# Buckingham's formula for vibrational shifts by density and solvent

## The oscillator and its surroundings

A diatomic molecule, here CO diluted in nitrogen, has bond length $r$, equilibrium length $r_e$ and reduced mass $\mu$. With $\xi=(r-r_e)/r_e$ and $I=\mu r_e^2$, its free vibration without rotation has the Hamiltonian

$$H_0=\frac{p^2}{2I}+V(\xi),\qquad V=\tfrac12K\xi^2\,(1+a_1\xi+a_2\xi^2+\dots).$$

Here $p$ is conjugate to $\xi$, $K$ is an energy, and $a_1,a_2$ are Dunham coefficients. We take $a_1<0$, so the well softens on stretching. The harmonic angular frequency is $\Omega=\sqrt{K/I}$. The vibrational and rotational constants, both wavenumbers, are $\omega_e=\Omega/2\pi c$ and $B_e=\hbar/4\pi cI$. Their ratio defines a dimensionless length $\lambda$:

$$\lambda^2=\frac{B_e}{\omega_e}=\frac{\hbar}{2I\Omega}=\frac12\frac{\hbar\Omega}{K}.\tag{1}$$

Let $\tau$ collect the centres of mass and orientations of all molecules, with the solvent molecules taken as rigid. At fixed $\tau$ the interaction of the oscillator with the solvent is

$$U=U_0+U'\xi+\tfrac12U''\xi^2+\dots\tag{2}$$

Primes denote derivatives with respect to $\xi$ at $\xi=0$, so $U'$ and $U''$ are energies.

We find the levels at fixed $\tau$ and then take the classical thermal average $\langle\dots\rangle$ over $\tau$, with the bond held at $r_e$. The shift $\Delta\tilde\nu_v$ is the mean wavenumber of the $0\to v$ transition minus its value in the free molecule. A negative shift is a red shift.

> **Predict.** Would the term $U'\xi$ shift the band of a harmonic oscillator?

It would not. Completing the square gives

$$\tfrac12K\xi^2+U'\xi=\tfrac12K(\xi+U'/K)^2-\tfrac12\frac{U'^2}{K},$$

so all levels drop equally. A shift linear in $U'$ must therefore involve the anharmonicity.

## Route 1: quantum perturbation theory

### Order the terms

Introduce harmonic ladder operators $b,b^\dagger$ with number states $|v\rangle$. By (1), $\xi=\lambda X$ with $X=b+b^\dagger$, and $K\lambda^2=\hbar\Omega/2$. The Hamiltonian becomes

$$H=\hbar\Omega\left(b^\dagger b+\tfrac12+\tfrac14a_1\lambda X^3+\tfrac14a_2\lambda^2X^4+\dots\right)+U_0+\lambda U'X+\tfrac12\lambda^2U''X^2+\dots$$

Energy corrections that do not contain $U$ belong to the free molecule and cancel from the shift. We keep those linear in $U$, through order $\lambda^2$.

> **Predict.** Is first-order perturbation theory enough to collect them?

No. The terms $\lambda U'X$ and $\tfrac14\hbar\Omega a_1\lambda X^3$ each carry one power of $\lambda$. Their cross term in second order is linear in $U$ and has the same power of $\lambda$ as the first-order contribution of $U''$.

### First order

The operator $X$ changes $v$ by one, with $\langle v+1|X|v\rangle=\sqrt{v+1}$. Applying it twice gives

$$\langle v|X^2|v\rangle=2v+1,\qquad\langle v+2|X^2|v\rangle=\sqrt{(v+1)(v+2)}.$$

Since $\langle v|X|v\rangle=0$, the first-order contribution of $U$ is

$$\Delta E_v^{(1)}=U_0+\lambda^2U''\left(v+\tfrac12\right).$$

### Second order

All matrix elements are real, so the cross term of Rayleigh–Schrödinger theory is

$$\Delta E_v^{(2)}=(\lambda U')\left(\tfrac14\hbar\Omega a_1\lambda\right)\sum_{m\ne v}\frac{2\langle v|X|m\rangle\langle m|X^3|v\rangle}{\hbar\Omega\,(v-m)}.$$

> **Predict.** Which intermediate states contribute, and does the sum grow as $v$ or as $v^2$?

The factor $\langle v|X|m\rangle$ selects $m=v\pm1$. Writing $X^3=X\,X^2$ gives

$$\langle v+1|X^3|v\rangle=\sqrt{v+1}\,(2v+1)+(v+2)\sqrt{v+1}=3(v+1)^{3/2}.$$

By symmetry of the matrix, $\langle v-1|X^3|v\rangle=3v^{3/2}$. The lower state has a positive denominator and the upper state a negative one, so the squares of $v$ cancel:

$$\Delta E_v^{(2)}=\tfrac12a_1\lambda^2U'\left[3v^2-3(v+1)^2\right]=-3a_1\lambda^2U'\left(v+\tfrac12\right).$$

Adding the two orders gives

$$\Delta E_v=U_0+\lambda^2\,(U''-3a_1U')\left(v+\tfrac12\right).$$

Subtract $\Delta E_0$, divide by $hc$ and average over $\tau$. The result is **Buckingham's formula**:

$$\boxed{\Delta\tilde\nu_v=v\,\frac{B_e}{hc\,\omega_e}\,\langle U''-3a_1U'\rangle}\tag{3}$$

## Route 2: a classical orbit in the displaced well

### Find the new minimum

Treat the bond as a classical coordinate in the potential $\Phi=V+U$. Its minimum $\xi_0$ satisfies

$$K\xi_0+\tfrac32Ka_1\xi_0^2+U'+U''\xi_0+\dots=0.$$

The root that vanishes with $U$ is, to first order in $U$,

$$\xi_0=-U'/K.$$

To the same order $\Phi(\xi_0)=U_0$, because $U'\xi_0$ and $K\xi_0^2$ are both quadratic in $U$.

> **Predict.** If $U'<0$, the solvent stretches the bond. Does that make the well stiffer or softer?

It makes it softer. The curvature of the free well is $K(1+3a_1\xi+\dots)$, which falls with increasing $\xi$ when $a_1<0$. Adding the solvent's own curvature gives, to first order,

$$K_*=\left.\frac{d^2\Phi}{d\xi^2}\right|_{\xi_0}=K+3Ka_1\xi_0+U''=K+U''-3a_1U'.$$

Small oscillations about $\xi_0$ therefore have the angular frequency

$$\Omega_*=\sqrt{\frac{K_*}{I}}=\Omega\left(1+\frac12\frac{U''-3a_1U'}{K}\right),\tag{4}$$

again to first order in $U$.

### Quantise the orbit

A small oscillation with energy $\mathcal E$ above the minimum obeys

$$\mathcal E=\frac{p^2}{2I}+\tfrac12K_*(\xi-\xi_0)^2.$$

This is an ellipse in phase space with semi-axes $\sqrt{2I\mathcal E}$ and $\sqrt{2\mathcal E/K_*}$. Its area is the action

$$J=\oint p\,d\xi=\frac{2\pi\mathcal E}{\Omega_*}.$$

The Bohr–Sommerfeld condition for a well with two smooth turning points, $J=2\pi\hbar(v+\tfrac12)$, gives

$$E_v=U_0+\hbar\Omega_*\left(v+\tfrac12\right).$$

> **Predict.** The molecule does not rotate in this calculation. How can $B_e$ enter the shift?

It enters through the stiffness. The $0\to v$ energy changes by $v\hbar(\Omega_*-\Omega)$, and (1) says that $\tfrac12\hbar\Omega/K=B_e/\omega_e$. Inserting (4) and averaging gives

$$\Delta\tilde\nu_v=\frac12\frac{v}{hc}\,\frac{\hbar\Omega}{K}\,\langle U''-3a_1U'\rangle=v\,\frac{B_e}{hc\,\omega_e}\,\langle U''-3a_1U'\rangle,$$

which is (3), obtained without matrix elements.

## Overtones, isotopes and density

> **Predict.** How does the shift change for the first overtone, and for a heavier isotope?

By (3), the $0\to2$ shift is twice the $0\to1$ shift. At fixed $K$ and $r_e$, $B_e\propto\mu^{-1}$ and $\omega_e\propto\mu^{-1/2}$. If the substitution also leaves $a_1$, $\langle U'\rangle$ and $\langle U''\rangle$ unchanged, then

$$\Delta\tilde\nu_v\propto v\,\mu^{-1/2}.$$

For the density dependence, assume that $U$ is a sum of pair energies $u$, each expanded as in (2). Let $n$ be the number density of a uniform solvent. Let $g$ be the pair distribution at separation $\mathbf R$ and given orientations, normalised to 1 at large $R$. The mean of a sum over solvent molecules is then an integral with weight $ng$:

$$\Delta\tilde\nu_v=v\,\frac{B_e}{hc\,\omega_e}\;n\int\overline{g\,(u''-3a_1u')}\;d^3R.\tag{5}$$

The bar is the uniform average over the orientations of both molecules. In the low-density limit $g=e^{-u_0/k_BT}$, so the shift is proportional to $n$ at fixed temperature $T$. In a liquid, (5) requires the $g$ of that density.

> **Predict.** Can a term of $u''-3a_1u'$ contribute if its uniform orientational average vanishes?

It can, because the bar covers the product with $g$. At one separation take $u_0=wP_2(\cos\theta)$ and a term $fP_2(\cos\theta)$, where $P_2$ is the second Legendre polynomial and $\theta$ is the angle between the bond and $\mathbf R$. Since $\overline{P_2}=0$ and $\overline{P_2^2}=1/5$, its weighted average at low density is $-fw/5k_BT$, to first order in $w/k_BT$.

## A model of CO in nitrogen gas and liquid

Take atomic masses of 12 and 16 amu. Assume $\omega_e$ = 2200 cm$^{-1}$, $r_e$ = 0.11 nm and $a_1$ = −3, which give $B_e$ = 2.03 cm$^{-1}$ and $\lambda$ = 0.0304. The results below belong to this model.

Assume an isotropic pair energy with a hard core of diameter $\sigma$, independent of $\xi$, and outside it

$$u=-\epsilon\left(\frac{\sigma}{R}\right)^6\left(1+c_1\xi+\tfrac12c_2\xi^2\right).$$

The assumed parameters are $\sigma$ = 0.37 nm, $\epsilon/k_B$ = 100 K, $c_1$ = 1 and $c_2$ = 2. With $s=R/\sigma$, equation (5) becomes

$$\Delta\tilde\nu_v=-v\,\frac{B_e}{\omega_e}\,\frac{\epsilon}{hc}\,(c_2-3a_1c_1)\,\frac{4\pi n\sigma^3}{3}\,S,\qquad S=3\int_1^\infty g\,s^{-4}\,ds.$$

> **Predict.** What is the sign of the shift?

It is a red shift, since $S$ and $c_2-3a_1c_1$ are positive.

**Process gas.** Expanding $g=\exp(\epsilon s^{-6}/k_BT)$ and integrating term by term gives

$$S=\sum_{j=0}^\infty\frac{(\epsilon/k_BT)^j}{j!\,(2j+1)}.$$

At 300 K and $n$ = 2.5 × 10²⁰ cm$^{-3}$, $S$ = 1.12 and the fundamental shifts by −0.0421 cm$^{-1}$.

**Liquid.** Assume $n$ = 1.7 × 10²² cm$^{-3}$ and $g=1$ outside the core, so that $S=1$. The fundamental shifts by −2.55 cm$^{-1}$ and the first overtone by −5.09 cm$^{-1}$. A carbon mass of 13 amu multiplies both shifts by 0.978.

As a check, end $V$ at an assumed $a_2$ = 5 and give $U'$ and $U''$ their mean values in the liquid. Diagonalising $H$ in 20 harmonic states, with and without $U$, gives shifts of −2.59 and −5.20 cm$^{-1}$.

The shift $\Delta\tilde\nu_v$ of the fundamental and the first overtone in the model liquid is plotted against $a_1$, from (3) and from the diagonalisation, with $a_2$ = 5 and the other parameters held fixed. At $a_1=0$ only $U''$ contributes to (3), and the fundamental shifts by just −0.463 cm$^{-1}$, so most of the red shift at $a_1$ = −3 comes from the term $-3a_1U'$. The diagonalisation follows the two straight lines, apart from the higher-order terms that (3) omits.

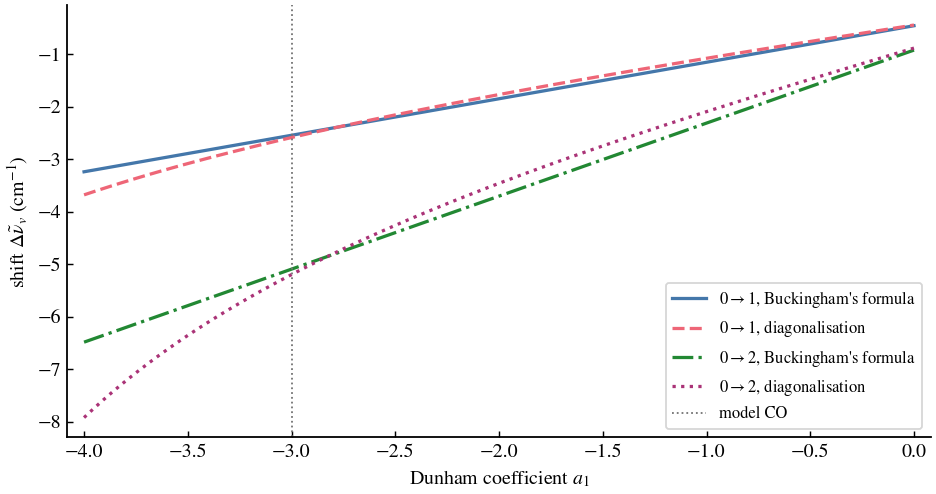

## What each route assumes

**Both routes** use one potential surface that is smooth in $\xi$, a solvent frozen during the vibration, and no coupling of vibration to rotation. Both keep terms linear in $U$ and use the same distribution of $\tau$ for every level. Pair additivity enters at (5), and low density enters when $g$ is replaced by the Boltzmann factor.

**Route 1** assumes that the coupling matrix elements are small compared with the level spacing:

$$\lambda|U'|\sqrt{v+1}\ll\hbar\Omega,\qquad\lambda^2|U''|(v+1)\ll\hbar\Omega,\qquad|a_1|\lambda(v+1)^{3/2}\ll1,$$

and likewise for the higher terms of $V$ and $U$. It needs no semiclassical rule. Because $H$ is unchanged when $\lambda$ and $X$ both change sign, the energies contain even powers of $\lambda$, and the omitted terms linear in $U$ begin at $\lambda^4$.

**Route 2** assumes the Bohr–Sommerfeld condition, a small change of curvature, and a well that is parabolic over the orbit. The orbit's amplitude is $\lambda\sqrt{4v+2}$, so the conditions are

$$|U''|\ll K,\qquad|a_1\xi_0|\ll1,\qquad|a_1|\lambda\sqrt{4v+2}\ll1,$$

again with the higher terms small.

> **Predict.** Which route places the tighter condition on the displacement $\xi_0$?

By (1), $\lambda|U'|/\hbar\Omega=|\xi_0|/2\lambda$. Route 1 thus compares the displacement with the zero-point amplitude $\lambda$, whereas Route 2 compares it with the anharmonic length $1/|a_1|$. Since $|a_1|\lambda\ll1$, the premise of Route 1 is the tighter one. With the mean $U'$ of the model liquid, $|\xi_0|/2\lambda$ = 0.0035 and $|a_1\xi_0|$ = 6.3 × 10⁻⁴.